# Response of a forward flux rate: nucleation of a contact-metal island

## Question

A contact metal is deposited on a dielectric. In the model treated here, a nucleation site carries one monolayer island of $n$ atoms, $1\le n\le N$, and $n$ changes by one atom at a time as a continuous-time Markov chain. With $\beta=1/(k_BT)$, the free energy of the island relative to $n=1$ is

$$G_n=\gamma(\sqrt n-1)-(n-1)k_BT\ln S,\qquad S=\frac{\nu}{\nu_e},\qquad \nu_e=\nu_0e^{-\beta E_b}.\tag{1}$$

Here $\gamma$ is the edge-energy coefficient, $E_b$ the binding energy per atom of an extended layer, $\nu$ the supply rate and $S$ the supersaturation. The parameters $\gamma$, $E_b$ and $\nu_0$ are independent of temperature. For $1\le n<N$ the attachment and detachment rates are

$$w_n^+=\nu\sqrt n,\qquad w_{n+1}^-=w_n^+e^{\beta(G_{n+1}-G_n)}=\nu_e\sqrt n\,e^{\beta\gamma(\sqrt{n+1}-\sqrt n)}.\tag{2}$$

The reference state has $T$ = 600 K and the assumed parameters $\gamma$ = 0.6 eV, $E_b$ = 1.0 eV, $\nu$ = 10000 s⁻¹ and $S$ = 5, which fix $\nu_0$ = 5.02 × 10¹¹ s⁻¹. All numerical results belong to this model, and rates are per site. Basin $A$ is $n\le a$ with $a=1$, basin $B$ is $n=N=40$, and the interfaces lie at $n=3,6,10,16,40$.

**(a)** Derive the rate $k_{AB}$ as a flux times a product of conditional probabilities.

**(b)** Evaluate each factor for the island in the reference state.

**(c)** Derive rules for the sign and size of the response to a change.

**(d)** For each of the following changes, made separately from the reference state, predict the effect on $k_{AB}$ by reasoning and then calculate it.

1. The interfaces are moved to $n=2,8,13,20,40$.
2. The supply is multiplied by $f$ = 1.1 at fixed temperature.
3. The edge-energy coefficient is raised by $\Delta\gamma$ = 0.03 eV.
4. The temperature is raised by 5 K, (i) at fixed supply and (ii) at fixed supersaturation.
5. An adsorbate divides both rates between $n=13$ and $n=14$ by $h$ = 10 and leaves every $G_n$ unchanged.
6. The boundary of $A$ is moved to $a=5$, and then to $a=13$. Interfaces that fall inside the new basin are dropped.

## Solution

### (a) The rate expression

Take a stationary, ergodic process that visits both basins repeatedly, with finite frequencies for the events counted below. An order parameter $\lambda$ defines $A$ by $\lambda\le\lambda_A$ and $B$ by $\lambda\ge\lambda_M$. The interfaces are ordered,

$$\lambda_A<\lambda_0<\lambda_1<\dots<\lambda_M,$$

so the regions $\lambda\ge\lambda_i$ are nested.

The system is in *overall state* $A$ when the basin it visited last is $A$, and in overall state $B$ otherwise. An *excursion* begins when the trajectory leaves $A$ and ends when it returns to $A$ or enters $B$. It *reaches* interface $i$ if $\lambda\ge\lambda_i$ at some moment, and it is counted once for that interface however often it recrosses.

In a long trajectory let $t_A$ be the time spent in overall state $A$, and let $C_i$ be the number of excursions that reach $\lambda_i$. Each passage from overall state $A$ to overall state $B$ ends one excursion that reaches $\lambda_M$. In the limit of a long trajectory, define

$$k_{AB}=\frac{C_M}{t_A},\qquad \Phi_0=\frac{C_0}{t_A},\qquad P(\lambda_{i+1}\mid\lambda_i)=\frac{C_{i+1}}{C_i}.\tag{3}$$

By the nesting, the excursions counted in $C_{i+1}$ are a subset of those counted in $C_i$. The last ratio is therefore a conditional probability: that a path which came from $A$ and has reached $\lambda_i$ for the first time reaches $\lambda_{i+1}$ before it returns to $A$. Writing $C_M=C_0(C_1/C_0)\cdots(C_M/C_{M-1})$ gives

$$k_{AB}=\Phi_0\prod_{i=0}^{M-1}P(\lambda_{i+1}\mid\lambda_i).\tag{4}$$

The derivation uses stationarity, ergodicity and nesting, and no Markov property of $\lambda$. Equation (4) thus holds for any ordered set of interfaces whose last member is the boundary of $B$, provided each probability refers to the first arrivals of paths from $A$.

### (b) The factors for the island

Take $\lambda=n$, so that $\lambda_A=a$ and $\lambda_M=N$. Define $p_n=e^{-\beta G_n}$ and $Z=\sum_{n=1}^Np_n$. Equation (2) obeys detailed balance, so the stationary distribution is $p_n/Z$, and each step has a resistance $r_n$ defined by

$$\frac1{r_n}=w_n^+p_n=w_{n+1}^-p_{n+1}.$$

Put $R(n)=\sum_{l=a}^{n-1}r_l$, with $R(n)=0$ for $n\le a$.

**Probabilities.** Let $u_n$ be the probability of reaching a size $\lambda$ before $a$, starting from $n$. Conditioning on the first jump gives, for $a<n<\lambda$,

$$w_n^+(u_{n+1}-u_n)=w_n^-(u_n-u_{n-1}),\qquad u_a=0,\quad u_\lambda=1.$$

Multiplication by $p_n$ shows that $(u_{n+1}-u_n)/r_n$ is independent of $n$. Hence $u_n=R(n)/R(\lambda)$. The chain moves in unit steps, so it first reaches interface $i$ at $n=\lambda_i$, and by the Markov property its future depends on that size alone. It follows that

$$P(\lambda_{i+1}\mid\lambda_i)=\frac{R(\lambda_i)}{R(\lambda_{i+1})}.\tag{5}$$

**Flux.** Jumps from $a$ to $a+1$ occur with frequency $p_aw_a^+/Z=1/(Zr_a)$. A fraction $R(a+1)/R(\lambda_0)=r_a/R(\lambda_0)$ of them goes on to reach $\lambda_0$. The number of first crossings per unit of total time is therefore $1/[ZR(\lambda_0)]$.

A stationary chain with detailed balance is reversible in time. The probability that an island of size $n$ came last from $A$ thus equals the probability that it goes next to $A$, which is $1-R(n)/R(N)$. The fraction of time in overall state $A$ is then $Z_A/Z$, and dividing by it gives

$$\Phi_0=\frac1{Z_AR(\lambda_0)},\qquad Z_A=\sum_{m=1}^{N}p_m\left[1-\frac{R(m)}{R(N)}\right].\tag{6}$$

**Rate.** The product of the probabilities (5) telescopes to $R(\lambda_0)/R(N)$, so $k_{AB}=1/[Z_AR(N)]$. Inserting $Z_A$ and exchanging the order of summation gives

$$\frac1{k_{AB}}=\sum_{n=a}^{N-1}\sum_{m=1}^{n}t_{nm},\qquad t_{nm}=r_np_m=\frac{e^{\beta\gamma(\sqrt n-\sqrt m)}}{\nu\sqrt n\;S^{\,n-m}}.\tag{7}$$

A stay in overall state $A$ begins at $n=a$ and ends on arrival at $N$. By (3), the sum (7) is therefore also the mean first-passage time from $a$ to $N$.

**Reference values.** The sums give $Z_A$ = 1.048 and $\Phi_0$ = 521 s⁻¹, together with the following probabilities.

| $i$ | $\lambda_i$ | $\nu R(\lambda_i)$ | $P(\lambda_{i+1}\mid\lambda_i)$ |
|---|---|---|---|
| 0 | 3 | 18.3 | 0.0103 |
| 1 | 6 | 1780 | 0.0664 |
| 2 | 10 | 2.69 × 10⁴ | 0.239 |
| 3 | 16 | 1.12 × 10⁵ | 0.725 |
| 4 | 40 | 1.55 × 10⁵ | – |

The product of the probabilities is 1.18 × 10⁻⁴, and the reference rate is $k$ = **0.0616 s⁻¹**.

### (c) Rules of response

A prime marks a quantity after the change. The numbers $W_{nm}=k\,t_{nm}$ of the reference state are positive and sum to one; let $\langle\cdots\rangle$ denote the average with these weights. If a change multiplies each $t_{nm}$ by $e^{\delta_{nm}}$, equation (7) gives

$$\frac{k'}{k}=\frac1{\langle e^{\delta}\rangle}\le e^{-\langle\delta\rangle}.\tag{8}$$

The inequality is Jensen's inequality for the convex exponential function. Its right side is the linear response of $\ln k$ to $\delta$, which is thus an upper bound on the new rate. The averages needed below are $\langle n-m\rangle$ = 12.25 and $\langle\sqrt n-\sqrt m\rangle$ = 2.583.

**Sign of the rate change.** If every $\delta_{nm}\ge0$ and some are positive, the rate falls. If every $\delta_{nm}\le0$ and some are negative, it rises.

**Sign for each probability.** Equation (5) can be written

$$\frac1{P(\lambda_{i+1}\mid\lambda_i)}-1=\frac{\sum_{n=\lambda_i}^{\lambda_{i+1}-1}r_n}{\sum_{n=a}^{\lambda_i-1}r_n}.\tag{9}$$

Since $p_1=1$, we have $r_n=t_{n1}$, and the change multiplies $r_n$ by $e^{\delta_{n1}}$. Every size in the numerator of (9) exceeds every size in the denominator. All the probabilities therefore fall if $\delta_{n1}$ increases with $n$, and all rise if it decreases with $n$.

**Size.** Completing the square in (1) gives

$$\beta G_n=\beta G^*-\left(\sqrt n-\sqrt{n^*}\right)^2\ln S,\qquad n^*=\left(\frac{\beta\gamma}{2\ln S}\right)^2.\tag{10}$$

The critical size is $n^*$ = 13.0, and the barrier is $\beta G^*$ = 10.9. The factor $e^{\beta G_n}$ in $r_n$ peaks at $n^*$, and among the sizes below $n^*$ the weight $p_m$ is largest at $m=1$. We accordingly define the *one-term estimate* of $k'/k$ as $e^{-\delta}$ evaluated at $n=n^*$, $m=1$.

Changes that act on selected steps require the weight of a step, $W_n=\sum_{m=1}^nW_{nm}$. For a *Gaussian estimate*, treat $\sum_{m\le n}p_m$ as constant and $x=\sqrt n$ as a continuous variable on the whole real line. Because $dn/\sqrt n=2\,dx$, equation (10) gives the normalised distribution

$$W_n\,dn\approx\sqrt{\frac{\ln S}{\pi}}\;e^{-(x-\sqrt{n^*})^2\ln S}\,dx.\tag{11}$$

The Gaussian estimate (11), with $dx=dn/(2\sqrt n)$, is plotted against $n$ for the reference state ($T$ = 600 K, $S$ = 5), and it closely follows the weights $W_n$ from the full sum (7), shown at odd $n$. The weight peaks near $n^*$ = 13.0 but is spread over many steps, so the step at the top of the barrier carries only $W_{13}$ = 0.0993. The steps next to either basin carry almost no weight.

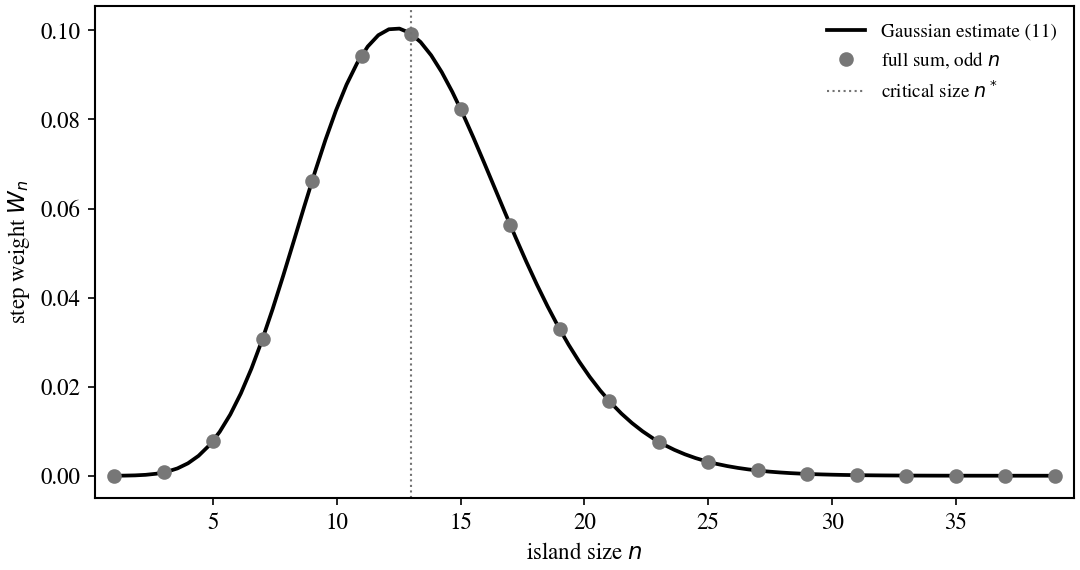

### (d) The changes

#### 1. Interfaces moved

*Reasoning.* The intermediate interfaces do not appear in (7), so the rate does not change. With $\lambda_0=2$ every jump from 1 to 2 counts towards the flux. With $\lambda_0=3$ the fraction $w_2^+/(w_2^++w_2^-)$ of these jumps counted. The flux must therefore rise by the factor $1+w_2^-/w_2^+$ = 18.3, and the product of the probabilities must fall by the same factor.

*Calculation.* Equation (6) gives $\Phi_0'$ = 9540 s⁻¹. Equation (5) gives the probabilities 1.09 × 10⁻⁴, 0.132, 0.486 and 0.927. Their product with the flux is **0.0616 s⁻¹**, equal to the reference rate.

#### 2. Supply raised

*Reasoning.* By (2), attachment becomes faster while detachment is unchanged. Both $\nu$ and $S$ are multiplied by $f$, so (7) gives

$$\delta_{nm}=-(n-m+1)\ln f.$$

Every $\delta_{nm}$ is negative, and the rate rises. Since $\delta_{n1}$ decreases with $n$, each of the four probabilities rises. The one-term estimate is $k'/k\approx f^{\,n^*}$ = 3.45. For an infinitesimal change, (8) gives the order of the rate in the supply,

$$\frac{\partial\ln k}{\partial\ln\nu}=1+\langle n-m\rangle,$$

which equals 13.3. The upper bound (8) on $k'/k$ is 3.54.

*Calculation.* At $S'$ = 5.50, equations (5) and (6) multiply the flux by 1.20 and the product of the probabilities by 2.75. The new rate is 0.203 s⁻¹, so $k'/k$ = **3.30**. The probabilities supply the larger part of the gain.

#### 3. Edge energy raised

*Reasoning.* By (2), detachment becomes faster while attachment is unchanged. From (7),

$$\delta_{nm}=\beta\,\Delta\gamma\,(\sqrt n-\sqrt m)\ge0.$$

The rate falls, and so does each probability, because $\delta_{n1}$ increases with $n$. The one-term estimate is $\exp[-\beta\,\Delta\gamma(\sqrt{n^*}-1)]$ = 0.221. The upper bound is $\exp[-\beta\,\Delta\gamma\langle\sqrt n-\sqrt m\rangle]$ = 0.223.

*Calculation.* The flux is multiplied by 0.804 and the product of the probabilities by 0.263. The new rate is 0.0130 s⁻¹, so $k'/k$ = **0.212**. The probabilities account for the larger part of the loss.

#### 4. Temperature raised

The heating changes $\beta$ by $\Delta\beta=-|\Delta\beta|$, with $|\Delta\beta|$ = 0.160 eV⁻¹. It multiplies $\nu_e$ by $e^{|\Delta\beta|E_b}$ = 1.17.

**(i) Fixed supply.**

*Reasoning.* Two effects compete. The edge term $\beta\gamma$ decreases, which favours nucleation, while $\ln S$ drops by $|\Delta\beta|E_b$, which opposes it. Together they give

$$\delta_{nm}=|\Delta\beta|\left[E_b(n-m)-\gamma(\sqrt n-\sqrt m)\right].$$

For $n>m\ge1$,

$$\sqrt n-\sqrt m=\frac{n-m}{\sqrt n+\sqrt m}\le(\sqrt2-1)(n-m).$$

The bracket is therefore positive for all $n>m$ if $E_b>(\sqrt2-1)\gamma$. The right side of this condition is 0.249 eV, so the model satisfies it, and heating lowers the rate. The same condition makes $\delta_{n1}$ increase with $n$, so every probability falls. The one-term estimate is 0.189, and the upper bound is 0.181.

*Calculation.* The supersaturation drops to 4.26, and the critical size grows to 15.8. Equations (4) to (6) give 0.00916 s⁻¹, so $k'/k$ = **0.149**.

**(ii) Fixed supersaturation.**

*Reasoning.* To hold $S$ constant, the supply must rise by the same factor as $\nu_e$. The prefactor $1/\nu$ and the edge term in (7) now both decrease:

$$\delta_{nm}=-|\Delta\beta|\left[E_b+\gamma(\sqrt n-\sqrt m)\right]<0.$$

Heating raises the rate, and every probability rises because $\delta_{n1}$ decreases with $n$. The infinitesimal form of (8) gives the apparent activation energy

$$-\left(\frac{\partial\ln k}{\partial\beta}\right)_S=E_b+\gamma\langle\sqrt n-\sqrt m\rangle,$$

which equals 2.55 eV. The one-term estimate is 1.506, and the upper bound is 1.503.

*Calculation.* With $\nu'$ = 1.17 × 10⁴ s⁻¹, equations (4) to (6) give 0.0925 s⁻¹, so $k'/k$ = **1.501**. The sign of the temperature response thus depends on which quantity is held fixed.

#### 5. One step slowed

*Reasoning.* Dividing both rates of a step by $h$ preserves detailed balance and every $p_n$, so (5), (6) and $t_{nm}=r_np_m$ still hold. The resistance $r_{13}$ is multiplied by $h$, and the other resistances are unchanged. Equation (8) becomes

$$\frac{k'}{k}=\frac1{1+(h-1)W_{13}}.\tag{12}$$

The rate falls although the barrier is the same. It falls by less than the factor $h$, because $W_{13}<1$. The slowed step lies at the top of the barrier, where (11) with $dx=dn/(2\sqrt{n^*})$ gives $W_{13}\approx\sqrt{\ln S/(4\pi n^*)}$ = 0.0993. The predicted ratio is 0.528.

The probabilities respond in different directions. The sums $R(3)$, $R(6)$ and $R(10)$ do not contain $r_{13}$, so the first two probabilities are unchanged. The sums $R(16)$ and $R(40)$ gain the same amount, $(h-1)r_{13}$. Hence $P(16\mid10)=R(10)/R(16)$ falls, while the proper fraction $P(40\mid16)=R(16)/R(40)$ rises: the slow step also obstructs the return of a larger island to $A$.

*Calculation.* The full sum gives $W_{13}$ = 0.0993. The probability $P(16\mid10)$ falls from 0.239 to 0.107, and $P(40\mid16)$ rises from 0.725 to 0.855. The product (4) is 0.0325 s⁻¹, so $k'/k$ = **0.528**, in agreement with (12).

#### 6. Boundary of the basin moved

*Reasoning.* This change alters the overall states, and with them the rate defined in (3). Raising $a$ removes the terms with $n<a$ from (7) and leaves the others as they are. The rate therefore rises:

$$\frac{k'}{k}=\frac1{1-F_a},\qquad F_a=\sum_{n=1}^{a-1}W_n.\tag{13}$$

Integrating (11) up to $n=a-\tfrac12$, midway between the last step removed and the first step kept, gives

$$F_a\approx\tfrac12\operatorname{erfc}\left[\sqrt{\ln S}\left(\sqrt{n^*}-\sqrt{a-\tfrac12}\right)\right].$$

For $a=5$ the estimate is $F_5\approx$ 0.0039, which predicts a rise of less than one percent. For $a=13$ it is $F_{13}\approx$ 0.450. About half of the weight is then removed, and the predicted ratio is 1.82.

*Calculation.* For $a=5$ the first interface is $\lambda_0=6$. The flux is 7.86 s⁻¹ and the product of the probabilities is 0.00787, so $k'/k$ = **1.0037**. For $a=13$ the first interface is $\lambda_0=16$. The flux is 0.224 s⁻¹ and the one remaining probability is 0.499, so $k'/k$ = **1.82**. Both values agree with (13). The rate is thus insensitive to the boundary of $A$ as long as the steps absorbed into the basin carry a weight $F_a\ll1$.

### Factor-by-factor results

Changes 2 to 5 keep the basins and interfaces of the reference state, so their factors can be compared directly. Each entry is the new value divided by the reference value. By (4), the last entry of a row is the product of the five before it.

| Change | $\Phi_0$ | $P(6\mid3)$ | $P(10\mid6)$ | $P(16\mid10)$ | $P(40\mid16)$ | $k_{AB}$ |
|---|---|---|---|---|---|---|
| 2. Supply raised | 1.20 | 1.29 | 1.35 | 1.38 | 1.16 | 3.30 |
| 3. Edge energy raised | 0.804 | 0.647 | 0.686 | 0.708 | 0.838 | 0.212 |
| 4(i). Heated, fixed $\nu$ | 0.898 | 0.701 | 0.631 | 0.567 | 0.659 | 0.149 |
| 4(ii). Heated, fixed $S$ | 1.22 | 1.07 | 1.06 | 1.06 | 1.02 | 1.50 |
| 5. One step slowed | 1.00 | 1 | 1 | 0.448 | 1.18 | 0.528 |